# Solution key: response of a cross reaction to changed conditions

## Question

In sulfuric acid, cerium(IV) oxidises the tris(1,10-phenanthroline) complex of iron(II):

$$\mathrm{Ce(IV)}+\mathrm{Fe(phen)_3^{2+}}\;\rightleftharpoons\;\mathrm{Ce(III)}+\mathrm{Fe(phen)_3^{3+}}$$

Index 1 denotes the cerium couple and index 2 the iron couple. Predict the sign and size of the change in the forward rate constant $k_{12}$ when, separately,

- **(a)** the difference of formal potentials $\Delta E=E_1-E_2$ rises by 0.1 V;
- **(b)** the cerium self-exchange constant $k_{11}$ falls by a factor of 100, with the work terms fixed;
- **(c)** added electrolyte halves every work term, with $\Delta E$ and the reorganisation energies fixed;
- **(d)** the temperature rises from 298 K to 308 K, with $\Delta E$, the work terms, the reorganisation energies and $Z$ fixed.

**Model data.** All of the following are assumed: $k_{11}$ = 0.01, $k_{22}$ = 10⁵ and a common prefactor $Z$ = 10⁸, each in m³ mol⁻¹ s⁻¹; $\Delta E$ = 0.4 V. Cerium is assumed to hold one sulfate ion in both oxidation states, so its charges are $+2$ and $+1$. The work of bringing together charges $z$ and $z'$ is assumed to be $zz'w_0$, with $w_0$ = 0.5 kJ/mol for every pair.

## The relation

**Premises.** Each rate constant is $Z\exp(-\Delta G^*/RT)$. The free-energy curves are parabolas of equal curvature, and $\lambda_{12}=(\lambda_{11}+\lambda_{22})/2$. The work $w_{12}$ brings the reactants together, $w_{21}$ the products; $w_{11}$ and $w_{22}$ belong to the self-exchanges. One electron is transferred, so $\ln K_{12}=F\Delta E/RT$.

Within the pair, the reaction free energy is $\Delta G'=-RT\ln K_{12}+w_{21}-w_{12}$. The curves $\lambda_{12}x^2$ and $\lambda_{12}(1-x)^2+\Delta G'$ cross at $x=(1+\Delta G'/\lambda_{12})/2$, so

$$\Delta G^*_{12}=w_{12}+\frac{\lambda_{12}}{4}\left(1+\frac{\Delta G'}{\lambda_{12}}\right)^2,\qquad \Delta G^*_{ii}=w_{ii}+\frac{\lambda_{ii}}{4}.$$

Expanding the square and eliminating $\lambda_{11}$ and $\lambda_{22}$ gives the Marcus cross relation:

$$k_{12}=(k_{11}k_{22}K_{12}f_{12})^{1/2}\,W_{12},$$

$$\ln f_{12}=\frac{[\ln K_{12}+(w_{12}-w_{21})/RT]^2}{4[\ln(k_{11}k_{22}/Z^2)+(w_{11}+w_{22})/RT]},\qquad W_{12}=\exp\left[-\frac{w_{12}+w_{21}-w_{11}-w_{22}}{2RT}\right].$$

Define

$$L=\ln K_{12}+\frac{w_{12}-w_{21}}{RT},\qquad S=\frac{\lambda_{12}}{2RT}=-\ln\frac{k_{11}k_{22}}{Z^2}-\frac{w_{11}+w_{22}}{RT},\qquad u=\frac{L}{2S}=-\frac{\Delta G'}{\lambda_{12}}.$$

Then $\ln f_{12}=-L^2/4S$, and differentiation at fixed work terms gives the two sensitivities

$$\frac{\partial\ln k_{12}}{\partial\ln K_{12}}=\frac{1-u}{2},\qquad \frac{\partial\ln k_{12}}{\partial\ln k_{11}}=\frac{1-u^2}{2}.$$

**Starting point.** The charge products give $w_{12}=4w_0$, $w_{21}=3w_0$, $w_{11}=2w_0$ and $w_{22}=6w_0$. Hence $L=\ln K_{12}+w_0/RT$ and $W_{12}=\exp(w_0/2RT)$.

| Quantity | Model value at the starting temperature |
|---|---|
| $K_{12}$ | 5.82 × 10⁶ |
| $\lambda_{12}$ | 140 kJ/mol |
| $L$ | 15.8 |
| $S$ | 28.3 |
| $u$ | 0.279 |
| $f_{12}$ | 0.111 |
| $W_{12}$ | 1.11 |
| $k_{12}$ | 2.81 × 10⁴ m³ mol⁻¹ s⁻¹ |

## (a) Larger driving force

**Reasoning.** Since $0<u<1$, the first sensitivity is positive but below one half. The rate constant rises, but by less than the square root of the factor in $K_{12}$, because $f_{12}$ falls.

**Calculation.** With $\delta=F\,\delta E/RT$, where $\delta E$ is the rise in $\Delta E$,

$$\Delta\ln k_{12}=\frac{\delta(1-u)}{2}-\frac{\delta^2}{8S}.$$

$K_{12}$ grows by a factor of 49.1, whose square root is 7.01. The rate constant grows by a factor of **3.81**.

The sign changes at $u=1$, that is, at $\Delta E=(\lambda_{12}-w_{12}+w_{21})/F$ = 1.45 V. Above this value, a further increase in $\Delta E$ lowers $k_{12}$ in the model.

$\Delta E$ is varied in the plot of $k_{12}$, while the temperature is held at 298 K and the self-exchange constants, the work terms and $Z$ keep their model values. The curve rises ever less steeply up to its maximum at the marked value $u=1$, and falls beyond it.

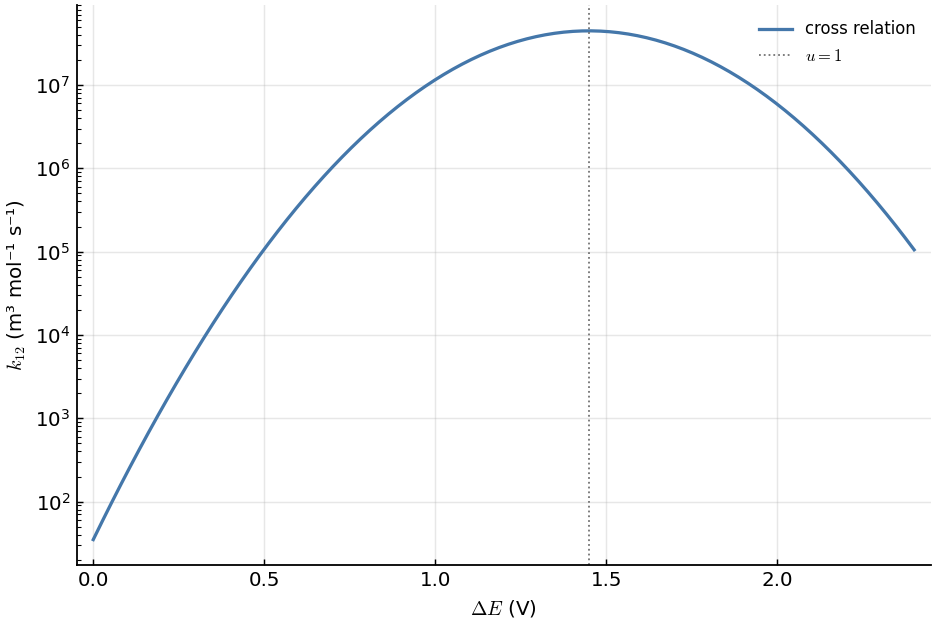

## (b) Slower cerium self-exchange

**Reasoning.** At fixed $w_{11}$, a smaller $k_{11}$ means a larger $\lambda_{11}$. The second sensitivity is positive for $0<u<1$, so $k_{12}$ falls. As $S$ grows, $u$ decreases and stays in this interval. The sensitivity remains below one half, so the reduction is weaker than the square root of the imposed factor.

**Calculation.** Let $m$ be the logarithm of the imposed factor. Then $S$ becomes $S+m$, while $L$ and $W_{12}$ stay fixed:

$$\Delta\ln k_{12}=-\frac m2\left[1-\frac{u^2S}{S+m}\right].$$

The rate constant is multiplied by **0.117**. The square-root factor alone would give 0.100; the increase in $f_{12}$ accounts for the difference.

## (c) Halved work terms

**Reasoning.** $W_{12}$ falls towards 1, which by itself suggests a slower reaction. But $k_{11}$ and $k_{22}$ also change: both self-exchanges join ions of like charge, so weaker repulsion speeds them up. Their effect must be included before the sign is decided.

**Calculation.** Put $y=w_0/2RT$, the decrease in $w_0/RT$. The contributions to $\Delta\ln k_{12}$ are:

- from $(k_{11}k_{22})^{1/2}$: $(2y+6y)/2=4y$;
- from $W_{12}$: $-y/2$;
- from $f_{12}^{1/2}$: $[L^2-(L-y)^2]/8S=uy/2-y^2/8S$.

Their sum is

$$\Delta\ln k_{12}=\frac{7y}{2}+\frac{uy}{2}-\frac{y^2}{8S}.$$

It is positive, because $L>y$ makes the $f_{12}$ contribution positive. The rate constant grows by a factor of **1.44**. Changing $W_{12}$ alone would have given a factor of 0.951, which has the wrong direction.

## (d) Higher temperature

**Reasoning.** Heating lowers $K_{12}$, since $\Delta E>0$ is fixed, but raises both self-exchange constants. The total barrier settles the competition. Here $w_{12}>0$ and the squared term is positive, so $\Delta G^*_{12}>0$ and $k_{12}$ rises.

**Calculation.** The fixed energies make $u$ independent of temperature. The barrier is

$$\Delta G^*_{12}=w_{12}+\frac{\lambda_{12}(1-u)^2}{4},$$

which equals 20.3 kJ/mol. With $T'$ the new temperature,

$$\Delta\ln k_{12}=\frac{\Delta G^*_{12}}{R}\left(\frac1T-\frac1{T'}\right).$$

$K_{12}$ is multiplied by 0.603, $k_{11}$ by 2.11 and $k_{22}$ by 1.25. The cross-reaction constant is multiplied by **1.30**.

## Result

| Change | Direction of $k_{12}$ | Factor in $k_{12}$ |
|---|---|---|
| (a) larger $\Delta E$ | up | 3.81 |
| (b) smaller $k_{11}$ | down | 0.117 |
| (c) halved work terms | up | 1.44 |
| (d) higher temperature | up | 1.30 |

Measured by the magnitude of $\Delta\ln k_{12}$, the order for these model changes is (b) > (a) > (c) > (d).